# How does the final grain density depend on nucleation and growth during a SET pulse?

**Question.** I am modelling a phase-change memory layer that starts amorphous and is held at 700 K during SET. Crystals nucleate at a constant rate $I$ per unit volume and time, and each grows at a constant speed $u$. How many grains per volume are left at the end, and how does their size scale? What changes if the pulse is short, if the layer already contains nuclei, or if it is thin? For numbers I use assumed rates, $I$ = 10³⁰ m⁻³ s⁻¹ and $u$ = 0.5 m/s.

---

**Answer.** In an unbounded layer without initial nuclei, held until it is fully crystalline,

$$N=\Gamma(5/4)\left(\frac{3}{\pi}\right)^{1/4}\left(\frac{I}{u}\right)^{3/4},$$

with a prefactor of 0.896. I define the mean grain size as $D=N^{-1/3}$, the edge of a cube with the mean grain volume. Then $D\propto(u/I)^{1/4}$. Pulse length, initial nuclei and thickness each add one dimensionless group, and each group has its own crossover.

## Premises and dimensional analysis

Nucleation is a Poisson process, uniform in the amorphous volume. A nucleus starts with zero radius and grows as a sphere until it meets a neighbour. Temperature is constant, so it enters through $I$ and $u$ alone. Grains do not coarsen.

The units are $[I]=\mathrm{L^{-3}T^{-1}}$ and $[u]=\mathrm{L\,T^{-1}}$. Setting $N\propto I^a u^b$ requires $-3a+b=-3$ and $a+b=0$, hence $a=3/4$ and $b=-3/4$. With no further parameter, this power law holds for every $I$ and $u$. A sixteenfold rise in $u/I$ doubles $D$.

## The prefactor

A point is still amorphous at time $t$ if no nucleus has appeared at an earlier time $t'$ within a distance $u(t-t')$. One may let fictitious nuclei appear in crystalline regions too: the crystal already present reaches every point at least as early as they would. The expected number of nuclei that could have reached the point is therefore

$$I\int_0^t\frac{4\pi}{3}u^3(t-t')^3\,dt'=\frac{\pi}{3}Iu^3t^4=\left(\frac t\tau\right)^4,\qquad \tau=\left(\frac{3}{\pi Iu^3}\right)^{1/4}.$$

The Poisson probability of no such nucleus is $e^{-(t/\tau)^4}$. This is the amorphous fraction, and real nuclei form at the rate $I$ times this fraction. With $x=t/\tau$,

$$N=I\tau\int_0^\infty e^{-x^4}dx=I\tau\,\Gamma(5/4),$$

which is the result above. Below, $G$ denotes a grain density divided by $I\tau$, so the reference value is $G=\Gamma(5/4)$. The natural length is $u\tau=(3u/\pi I)^{1/4}$.

## Limit 1: pulse length

Let the pulse end at $t_p$, and let nucleation and growth stop there. The group is $s=t_p/\tau\propto I^{1/4}u^{3/4}t_p$, and the density per total volume follows from

$$G(s)=\int_0^s e^{-x^4}dx .$$

**Small $s$.** Expanding the exponential gives $G=s-s^5/5+O(s^9)$, or

$$n=It_p\left(1-\frac{\pi}{15}Iu^3t_p^4+\dots\right).$$

The density is linear in $I$, and $u$ enters through the correction.

**Large $s$.** Integrating the missing tail by parts gives

$$G=\Gamma(5/4)-\frac{e^{-s^4}}{4s^3}\left[1+O(s^{-4})\right].$$

The density saturates at $N$.

**Crossover.** The leading forms $s$ and $\Gamma(5/4)$ meet at $s_c=\Gamma(5/4)$. There the true density is 0.887 of $N$. At fixed pulse length the crossover rates are

$$I_c=\frac{3\,\Gamma(5/4)^4}{\pi u^3t_p^4},\qquad u_c=\left[\frac{3\,\Gamma(5/4)^4}{\pi It_p^4}\right]^{1/3}.$$

## Limit 2: nuclei present at the start

Now let $N_0$ randomly placed nuclei per volume, of zero radius, start growing at $t=0$, and let the layer crystallise fully. They add $(4\pi/3)N_0u^3t^3$ to the expected number of nuclei that could have reached a point. With

$$\nu=\frac{N_0}{I\tau}=N_0\left(\frac{\pi u^3}{3I^3}\right)^{1/4},$$

this addition equals $4\nu x^3$. Counting initial and later nuclei together,

$$G(\nu)=\nu+\int_0^\infty e^{-4\nu x^3-x^4}dx .$$

**Small $\nu$.** The first-order term is $\nu-4\nu\int_0^\infty x^3e^{-x^4}dx=\nu-\nu=0$. To this order, each initial nucleus suppresses one later nucleus on average. The leading correction is quadratic:

$$G=\Gamma(5/4)+2\,\Gamma(7/4)\,\nu^2+O(\nu^3).$$

The sign holds beyond small $\nu$. Since $\int_0^\infty(4x^3+12\nu x^2)e^{-4\nu x^3-x^4}dx=1$,

$$\frac{dG}{d\nu}=12\nu\int_0^\infty x^2e^{-4\nu x^3-x^4}dx\ge0 .$$

Adding initial nuclei at fixed $I$ and $u$ therefore never lowers the final grain density in this model.

**Large $\nu$.** The factor $e^{-4\nu x^3}$ ends the integral while $x^4$ is still small, so

$$G=\nu+\Gamma(4/3)(4\nu)^{-1/3}+O(\nu^{-5/3}).$$

The density tends to $N_0$, plus a small share of later nuclei. Raising $u$ or lowering $I$ at fixed $N_0$ leads into this regime.

**Crossover.** The leading forms meet at $\nu_c=\Gamma(5/4)$, which means $N_0=N$. The actual density there is 1.61 times $N$.

## Limit 3: layer thickness

Let the layer have thickness $h$ and unlimited lateral extent. Its two faces stop growth and do not promote nucleation. There are no initial nuclei, and crystallisation is complete. The group is

$$\eta=\frac{h}{u\tau}=h\left(\frac{\pi I}{3u}\right)^{1/4}.$$

A sphere of radius $r$ around a point at depth $d<r$ loses a cap of volume $\pi(r-d)^2(2r+d)/3$ beyond the nearby face. Integrating the cap over $r$ from $d$ to $ut$, multiplying by $I/u$ and scaling lengths by $u\tau$ reduces the exponent $x^4$ by $g(x,a)/2$, where $a=d/(u\tau)$ and

$$g(x,a)=(x-a)^3(x+a)\ \text{ for } x>a,\qquad g=0\ \text{ otherwise}.$$

The caps at the two faces do not overlap. Averaging over depth, with $a=\eta z$,

$$G(\eta)=\int_0^1dz\int_0^\infty dx\;\exp\left[-x^4+\tfrac12g(x,\eta z)+\tfrac12g(x,\eta(1-z))\right].$$

**Thick layer, $\eta\gg1$.** For $x<\eta/2$ no point is within reach of both faces, so their effects add. Substituting $a=xw$ and integrating over $x$ gives

$$G\simeq\Gamma(5/4)+\frac{2J}{\eta},\qquad J=\frac{\sqrt\pi}{4}\int_0^1\left[\frac{1}{\sqrt{1-\frac12(1-w)^3(1+w)}}-1\right]dw .$$

Numerically $J$ = 0.0444. The correction is positive: points near a face are reached later, so more nuclei form there.

**Thin layer, $\eta\ll1$.** Once $x>\eta$, both faces are within reach from every depth. Expanding $g$ turns the exponent into

$$-\eta x^3+x\left[a^3+(\eta-a)^3\right]-\tfrac12\left[a^4+(\eta-a)^4\right].$$

The depth average of the first bracket is $\eta^3/2$. The relevant $x$ is of order $\eta^{-1/3}$, so the second term is a small correction and the third is smaller still. The interval $x<\eta$ contributes an error of order $\eta^5$. Hence

$$G=\Gamma(4/3)\,\eta^{-1/3}+\frac{\Gamma(2/3)}{6}\,\eta^{7/3}+O(\eta^{11/3}).$$

The leading term is the two-dimensional law, still expressed per volume:

$$N_{\rm thin}=\Gamma(4/3)\left(\frac3\pi\right)^{1/3}\frac{I^{2/3}}{u^{2/3}h^{1/3}}.$$

Per area, $N_{\rm thin}h\propto(Ih/u)^{2/3}$, so the lateral grain spacing scales as $(u/Ih)^{1/3}$.

**Crossover.** The leading forms meet at $\eta_c=[\Gamma(4/3)/\Gamma(5/4)]^3$ = 0.956. The full integral there gives 1.11 times the bulk density.

## Numbers for the model layer at 700 K

The assumed rates give $\tau$ = 52.6 ns and $u\tau$ = 26.3 nm. I take a pulse of 50 ns, an assumed initial density $N_0$ = 10²² m⁻³ and a layer thickness of 30 nm. Each is applied separately to the reference case.

| Case | Group | Grains per volume (m⁻³) |
|---|---:|---:|
| Unbounded, complete | – | 4.77 × 10²² |
| Finite pulse | $s$ = 0.951 | 4.34 × 10²² |
| Initial nuclei | $\nu$ = 0.190 | 5.02 × 10²² |
| Finite thickness | $\eta$ = 1.14 | 5.20 × 10²² |

The reference grain size is $D$ = 27.6 nm. The finite pulse leaves a crystalline fraction of 55.9 %, so its inverse density is not a mean grain volume.

The crossovers can also be read as values of one rate while the other keeps its assumed value:

| Held fixed | Crossover $I$ (m⁻³ s⁻¹) | Crossover $u$ (m/s) | Below crossover $I$ | Above crossover $I$ |
|---|---:|---:|---|---|
| Pulse length | 8.25 × 10²⁹ | 0.469 | $n\to It_p$ | $n\to N$ |
| Initial density | 1.25 × 10²⁹ | 4.01 | density $\to N_0$ | density $\to N$ |
| Thickness | 4.93 × 10²⁹ | 1.01 | thin-layer law | bulk law |

For growth speed, the pulse row keeps the same order: low $u$ gives $It_p$ and high $u$ gives $N$. The other two rows reverse, because $\nu$ rises with $u/I$ and $\eta$ falls with it.

The grain density is plotted against $I$ for the unbounded, complete case, for a pulse of 50 ns and for an initial density $N_0$ = 10²² m⁻³, with $u$ = 0.5 m/s throughout and the pulse and the initial nuclei applied separately. At low $I$ the finite pulse leaves fewer grains than the reference case, while the initial nuclei hold the density near $N_0$. Both curves join the reference at high $I$, beyond the crossovers marked by the vertical lines.

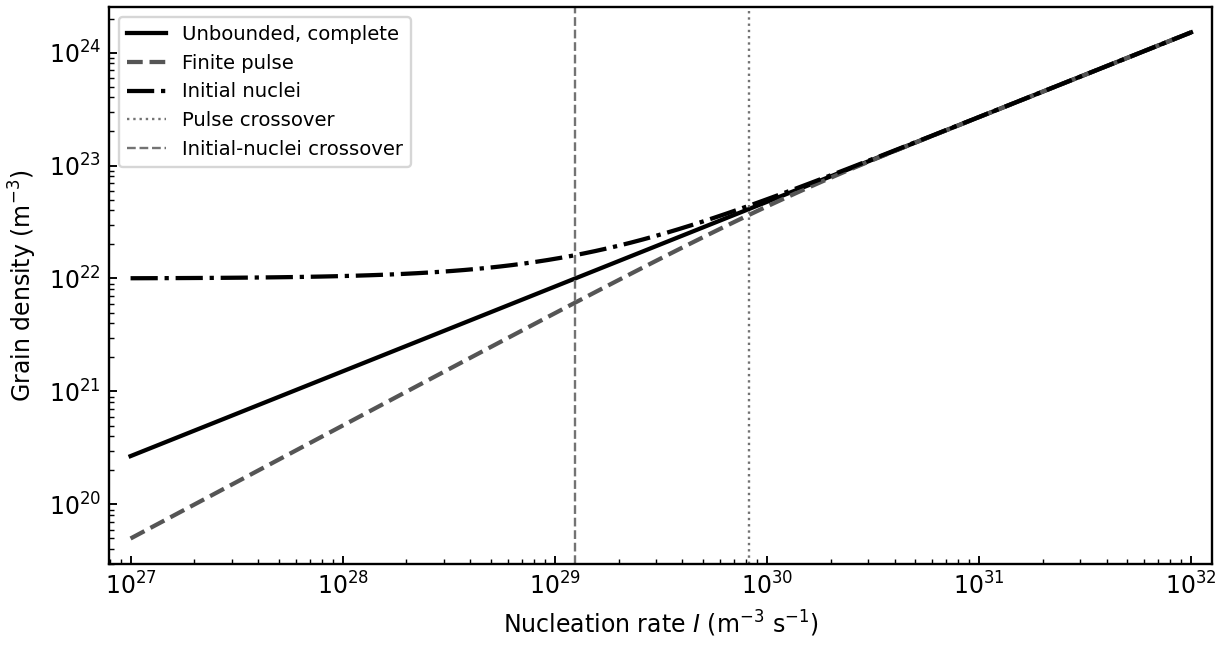

With these inputs, the pulse and the thickness lie on the saturated and bulk sides of their crossovers, and the initial nuclei lie on the side where later nucleation sets the density. In the unbounded, complete case, the ratio $I/u$ fixes the grain density, while the product $Iu^3$ fixes the time needed to reach it.